# The Rayleigh piston and its expansion in the mass ratio

## Problem 1. The jump rate

**Lecturer:** A rigid piston of mass $M$ moves along its normal with velocity $V$, free of external forces. Each of its two faces has area $S$ and is exposed to a classical ideal gas of number density $n$, temperature $T$ and molecular mass $m$. Collisions are instantaneous and elastic, and they leave the molecule's tangential velocity unchanged. Each arriving molecule comes independently from the undisturbed gas, in which the normal velocity $v$ has the density

$$f(v)=\frac{1}{u}\,\varphi\!\left(\frac vu\right),\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad u=\sqrt{\frac{k_BT}{m}}.$$

Find the rate of jumps from $V$ to $V'$, and show that the piston's Maxwell distribution is stationary.

**Solution.**

**Student:** Conservation of momentum and energy reverses the relative velocity, $v'-V'=-(v-V)$. The piston's velocity therefore jumps by

$$r=V'-V=c\,(v-V),\qquad c=\frac{2m}{M+m}.$$

Molecules in the interval $dv$ strike at the rate $nS\,|v-V|\,f(v)\,dv$. But there are two faces. Shouldn't I double that?

**Lecturer:** No. Molecules with $v>V$ reach the left face and those with $v<V$ reach the right face, so the whole $v$ axis already counts both. Changing the variable from $v$ to $V'$ gives

$$W(V\to V')=\frac{nS\,|r|}{c^2}\,f\!\left(V+\frac rc\right).$$

**Student:** And if the piston catches up with a molecule it has just reflected?

**Lecturer:** The premise of independent arrivals excludes that. It makes $V$ a Markov process, whose density $\rho(V,t)$ obeys the master equation

$$\partial_t\rho(V)=\int\left[\rho(V')\,W(V'\to V)-\rho(V)\,W(V\to V')\right]dV'.\tag{1}$$

The reverse jump has the same $|r|$ and needs an incoming molecule with velocity $V'-r/c=v'$. Since $MV^2+mv^2=MV'^2+mv'^2$, the density $\rho_{\rm eq}\propto e^{-MV^2/2k_BT}$ satisfies $\rho_{\rm eq}(V)f(v)=\rho_{\rm eq}(V')f(v')$. The integrand of (1) vanishes. This is detailed balance, and it holds for any ratio of the masses.

## Problem 2. The jump moments

**Lecturer:** Define $a_j(V)=\int r^j\,W(V\to V+r)\,dr$. Expand the moments up to $j=4$ for small $V$, and obtain the mean acceleration $a_1$ through the cubic term.

**Solution.**

**Student:** With $z=v/u$ and $w=V/u$ I get

$$a_j=nS\,c^j u^{j+1}I_j(w),\qquad I_j(w)=\int_{-\infty}^{\infty}|z-w|\,(z-w)^j\,\varphi(z)\,dz.$$

The absolute value has a kink. How can I expand that in powers of $w$?

**Lecturer:** Differentiate after integrating over $z$. The derivative of $|y|\,y^j$ is $(j+1)\,|y|\,y^{j-1}$ for $j\ge1$, and the second derivative of $|y|$ is $2\delta(y)$. Hence

$$I_j'=-(j+1)\,I_{j-1}\quad(j\ge1),\qquad I_0''=2\varphi(w).$$

The kink has become the smooth function $\varphi$. Reflecting $z$ shows that $I_j(-w)=(-1)^jI_j(w)$, so $I_0'$ and the odd $I_j$ vanish at $w=0$. With $\varphi_0=1/\sqrt{2\pi}$, the Gaussian integrals for the even ones are $I_0(0)=2\varphi_0$, $I_2(0)=4\varphi_0$ and $I_4(0)=16\varphi_0$.

**Student:** Then each function follows from the one before by an integration:

$$\begin{aligned}
I_0&=2\varphi_0\left[1+\tfrac12w^2+O(w^4)\right],\\
I_1&=-4\varphi_0\left[w+\tfrac16w^3+O(w^5)\right],\\
I_2&=4\varphi_0\left[1+\tfrac32w^2+O(w^4)\right],\\
I_3&=-16\varphi_0\left[w+O(w^3)\right],\\
I_4&=16\varphi_0\left[1+O(w^2)\right].
\end{aligned}\tag{2}$$

The second line gives

$$a_1(V)=-gV\left[1+\frac{mV^2}{6k_BT}+O(w^4)\right],\qquad g=4\varphi_0\,nScu=\frac{4nS}{M+m}\sqrt{\frac{2mk_BT}{\pi}}.\tag{3}$$

I expected a force divided by $M$. Why is $M+m$ in the denominator?

**Lecturer:** The piston recoils during the collision. The momentum it receives is $Mr=2\,\frac{Mm}{M+m}(v-V)$, which contains the reduced mass. Dividing by $M$ leaves $M+m$ below.

The same two integrations, done without expanding $\varphi$, give the drag at any speed:

$$I_1(w)=-(1+w^2)\operatorname{erf}\frac{w}{\sqrt2}-2w\,\varphi(w).\tag{4}$$

The zeroth moment is the collision rate. For a piston at rest it is $\nu=2\varphi_0\,nSu$, so that $\nu/g=1/(2c)$.

## Problem 3. Scaling and the leading order

**Lecturer:** Let $\mu=m/M$. Choose variables in which the limit $\mu\to0$ can be taken, and find the limiting equation.

**Solution.**

**Student:** I object already. The bracket in (3) does not contain $M$. Why should a heavy piston have linear friction?

**Lecturer:** Because $M$ decides which velocities occur. By Problem 1 the equilibrium spread is $V_T=\sqrt{k_BT/M}$. Put

$$x=\frac{V}{V_T},\qquad \tau=gt,$$

so that $w=\sqrt\mu\,x$. We expand at fixed $x$ and $\tau$, for densities $P(x,\tau)$ that are smooth and vary on a scale of order one in $x$. A piston launched at a speed comparable to $u$ lies outside this premise.

To convert (1), multiply it by a polynomial $h$, integrate, and expand $h$ about the velocity before the jump. In the scaled variables,

$$\frac{d\langle h\rangle}{d\tau}=\sum_{j\ge1}\frac{1}{j!}\left\langle A_j\,h^{(j)}\right\rangle,\qquad A_j=\frac{a_j}{g\,V_T^{\,j}}.\tag{5}$$

The sum terminates for each polynomial. Integration by parts turns it into the Kramers–Moyal series

$$\partial_\tau P=\sum_{j\ge1}\frac{(-1)^j}{j!}\,\partial_x^j\,(A_jP).\tag{6}$$

**Student:** That has infinitely many terms. What allows us to stop anywhere?

**Lecturer:** Count powers. Insert $V_T=u\sqrt\mu$ and $c=2\mu/(1+\mu)$:

$$A_j(x)=\left(\frac{2}{1+\mu}\right)^{j-1}\mu^{j/2-1}\,\frac{I_j(\sqrt\mu\,x)}{4\varphi_0}.\tag{7}$$

For even $j$ this is of order $\mu^{j/2-1}$. For odd $j$ the function $I_j$ starts linearly and supplies another $\sqrt\mu$, so $A_j$ is of order $\mu^{(j-1)/2}$.

**Student:** So they come in pairs: $A_1$ and $A_2$ are of order one, $A_3$ and $A_4$ are of order $\mu$, and the rest are of order $\mu^2$ or higher. In the limit, $A_1=-x$ and $A_2=2$, which leaves

$$\partial_\tau P=L_0P,\qquad L_0P=\partial_x(xP)+\partial_x^2P.\tag{8}$$

**Lecturer:** That is the Ornstein–Uhlenbeck equation. In the original variables it is equivalent to the Langevin equation

$$M\dot V=-MgV+F(t),\qquad \langle F(t)F(t')\rangle=2Mg\,k_BT\,\delta(t-t'),\tag{9}$$

where $F$ is Gaussian white noise of zero mean.

**Student:** Haven't you slipped in the fluctuation–dissipation relation through the choice of $V_T$?

**Lecturer:** A change of units cannot do that. Problem 2 gives $a_2(0)=4\varphi_0\,nSc^2u^3=2g\,k_BT/(M+m)$ without any scaling. For $\mu\to0$, $M^2a_2(0)$ is the noise strength in (9). Friction and noise both came from the same $W$.

## Problem 4. The first correction

**Lecturer:** Find all terms of (6) of relative order $\mu$.

**Solution.**

**Student:** I insert (2) into (7). The factor $1/(1+\mu)$ has to be expanded in $A_2$, while in $A_3$ and $A_4$ its correction is of order $\mu^2$. With remainders $O(\mu^2)$,

$$A_1=-x-\frac{\mu}{6}x^3,\qquad A_2=2+\mu\,(3x^2-2),\qquad A_3=-16\mu x,\qquad A_4=32\mu.$$

The weights in (6) are $-1$, $\tfrac12$, $-\tfrac16$ and $\tfrac1{24}$. Therefore

$$\partial_\tau P=L_0P+\mu L_1P+O(\mu^2),$$

$$L_1P=\frac16\,\partial_x(x^3P)+\partial_x^2\!\left[\left(\frac32x^2-1\right)P\right]+\frac83\,\partial_x^3(xP)+\frac43\,\partial_x^4P.\tag{10}$$

**Lecturer:** Cubic friction thus enters at the same order as a velocity-dependent diffusion coefficient and the third and fourth derivatives.

**Student:** That conflicts with Pawula's theorem. For a Markov process with non-negative transition probabilities, the Kramers–Moyal series either stops by the second term or does not stop at all.

**Lecturer:** Our series does not stop: every even $A_j$ is positive, because its integrand is. Equation (10) is one coefficient of an expansion in $\mu$. Writing $P=P_0+\mu P_1+\dots$ gives

$$\partial_\tau P_0=L_0P_0,\qquad \partial_\tau P_1=L_0P_1+L_1P_0.$$

Both functions evolve under $L_0$. The third and fourth derivatives act on the known $P_0$ and form a source term. The Markov process to which the theorem applies is (1).

## Problem 5. Can any term be dropped?

**Lecturer:** Show that (10) preserves the Maxwell distribution. Then find the stationary state when the first term of $L_1$ is kept alone, and when the first two are kept.

**Solution.**

**Lecturer:** In the scaled variable the Maxwell distribution is $\varphi(x)$. From $\varphi'=-x\varphi$ we have $L_0\varphi=0$. Taking one derivative outside each term of (10),

$$L_1\varphi=\partial_x\left\{\varphi\left[\frac{x^3}{6}+\left(4x-\frac32x^3\right)+\frac83\,(x^3-3x)+\frac43\,(3x-x^3)\right]\right\}.\tag{11}$$

The coefficients of $x^3$ add to $\tfrac16-\tfrac32+\tfrac83-\tfrac43=0$, and those of $x$ add to $4-8+4=0$. So $L_1\varphi=0$, as detailed balance requires.

**Student:** I would still prefer to put the cubic friction into (9) and leave the noise alone.

**Lecturer:** Then work out its stationary state.

**Student:** Zero probability flux means $P'=-(x+\mu x^3/6)P$, so $P\propto\exp(-x^2/2-\mu x^4/24)$. I expand in $\mu$ and use the Gaussian moments $\langle x^{2k}\rangle_0=(2k-1)!!$:

$$\langle x^2\rangle=1-\frac{\mu}{24}\left(\langle x^6\rangle_0-\langle x^2\rangle_0\langle x^4\rangle_0\right)+O(\mu^2)=1-\frac\mu2+O(\mu^2).$$

My piston is colder than the gas.

**Lecturer:** Your equation violates equipartition at the very order you meant to improve.

**Student:** Then I keep the corrected diffusion term too. That is still a Fokker–Planck equation.

**Lecturer:** Put $P=\varphi\,(1+\mu\chi)$. Zero flux, with the first two terms in the bracket of (11), requires $\chi'=\tfrac43x^3-4x$. Normalisation fixes the constant:

$$\chi=\tfrac13\,(x^4-6x^2+3).$$

Through order $\mu$ this gives $\langle x^2\rangle=1$ and $\langle x^4\rangle=3+8\mu$. You have repaired the variance, but the fourth moment should be $3$. The third and fourth derivatives in (10) remove that error.

## Problem 6. The relaxation rate

**Lecturer:** Find the equilibrium correlation function $C(\tau)=\langle x(\tau)\,x(0)\rangle$ for $\tau\ge0$, through order $\mu$.

**Solution.**

**Student:** I apply (5) with $h=x$ for a given initial value, multiply by that value and average. This gives $dC/d\tau=\langle A_1(x(\tau))\,x(0)\rangle$. It contains $x^3$, so the equation does not close.

**Lecturer:** Split off $H(x)=x^3-3x$, which is uncorrelated with $x$ in equilibrium because $\langle x^4\rangle_0=3\langle x^2\rangle_0$. Then

$$\frac{dC}{d\tau}=-\left(1+\frac\mu2\right)C-\frac\mu6\,\langle H(x(\tau))\,x(0)\rangle+O(\mu^2).$$

**Student:** Uncorrelated at equal times, yes. Why later?

**Lecturer:** That term already carries a factor $\mu$, so we may evaluate it with (8). There (5) gives $-xH'+H''=-3H$. The correlation is therefore its initial value times $e^{-3\tau}$, and its initial value is zero. With $C(0)=1$ we obtain, at fixed $gt$,

$$C=e^{-\Gamma t}+O(\mu^2),\qquad \Gamma=g\left(1+\frac\mu2\right).\tag{12}$$

Thermal motion samples the cubic part of the drag and raises the rate above $g$.

## Problem 7. A suspended graphene flake

**Lecturer:** A square graphene flake of side $L$ = 100 nm is suspended in nitrogen at $T$ = 300 K and a pressure of 1 mbar, that is, $p$ = 100 Pa. Take $m$ = 28 amu for N₂ and $m_C$ = 12 amu for carbon. Model the flake as a rigid plate guided along its normal, with both faces open to the gas, no force from its support, and the collisions of Problem 1. Use an assumed density of $\sigma$ = 40 carbon atoms per nm² and an assumed hard-sphere diameter of $d$ = 0.4 nm for the molecules. Find the damping of this model and the size of the corrections.

**Solution.**

**Student:** At that pressure, won't the reflected molecules collide near the flake and disturb the incoming ones?

**Lecturer:** The ideal gas has $n=p/k_BT$ = 2.41 × 10²² m⁻³. The hard-sphere mean free path $\ell=1/(\sqrt2\,\pi d^2n)$ is 5.83 × 10⁻⁵ m, or 580 times the side of the flake. This is the free-molecular condition $\ell\gg L$, under which we adopt the premise of undisturbed arrivals.

**Student:** Then I set $S=L^2$ and $M=\sigma m_CL^2$, and use (3):

| Quantity | Value for the model flake |
|---|---|
| Mass $M$ | 7.97 × 10⁻²¹ kg |
| Mass ratio $\mu$ | 5.83 × 10⁻⁶ |
| Molecular velocity scale $u$ | 298 m/s |
| Thermal velocity $V_T$ | 0.721 m/s |
| Collision rate $\nu$ | 5.75 × 10¹⁰ s⁻¹ |
| Damping rate $g$ | 1.34 × 10⁶ s⁻¹ |
| Relaxation time $1/g$ | 745 ns |
| Friction coefficient $Mg$ | 1.07 × 10⁻¹⁴ kg/s |

But the flake is one atom thick. Does it really count as a heavy piston?

**Lecturer:** In the rigid model the whole mass $M$ recoils. One relaxation time contains $\nu/g=(1+\mu)/(4\mu)$ = 4.29 × 10⁴ collisions. At $V=V_T$ the cubic friction is the fraction $\mu/6$ = 9.72 × 10⁻⁷ of the linear friction, and by (12) the rate $\Gamma$ exceeds $g$ by the fraction $\mu/2$ = 2.92 × 10⁻⁶.

**Student:** How fast would it have to move for the drag to exceed the linear law by the fraction 0.01?

**Lecturer:** Use (4) and set $-I_1(w)/(4\varphi_0w)-1$ equal to that fraction. The root is $w$ = 0.245, a speed of 73.2 m/s, which is 102 times $V_T$.

The plot compares the full drag (4) with its cubic approximation (3), each shown as the fractional excess over the linear law, for the flake with $\mu$ = 5.83 × 10⁻⁶. The cubic term $\mu x^2/6$ follows the full result from the thermal velocity, where the excess is only 9.72 × 10⁻⁷, to beyond the marked fraction 0.01. It overestimates the excess visibly only once the speed passes $u$, which is 414 times the flake's thermal velocity.

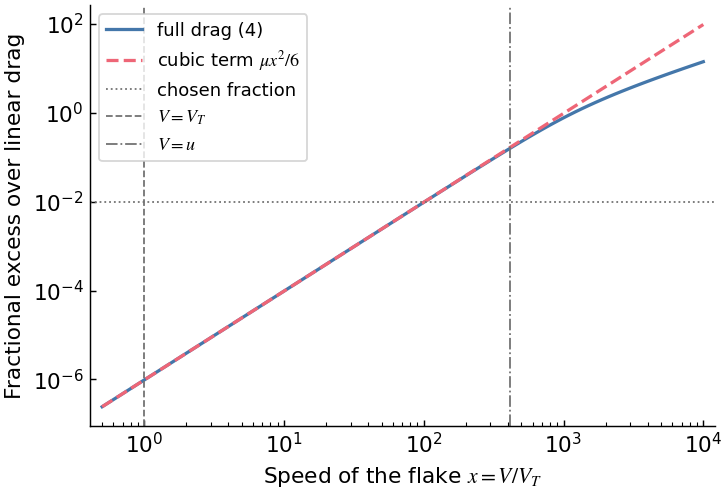

**Student:** Could I bring out the correction terms by pumping the chamber down?

**Lecturer:** No. Substituting $n$, $S$ and $M$ gives

$$g=\frac{4p}{\sigma m_C\,(1+\mu)}\sqrt{\frac{2m}{\pi k_BT}},\qquad \mu=\frac{m}{\sigma m_CL^2}.$$

The pressure sets the time scale $1/g$ and is absent from the scaled moments (7). To enlarge $\mu$ you need a smaller flake or heavier molecules. Under the stated conditions the model flake follows the Ornstein–Uhlenbeck equation with a relaxation time of 745 ns, and the four terms of (10) correct it together, with the common prefactor $\mu$ = 5.83 × 10⁻⁶.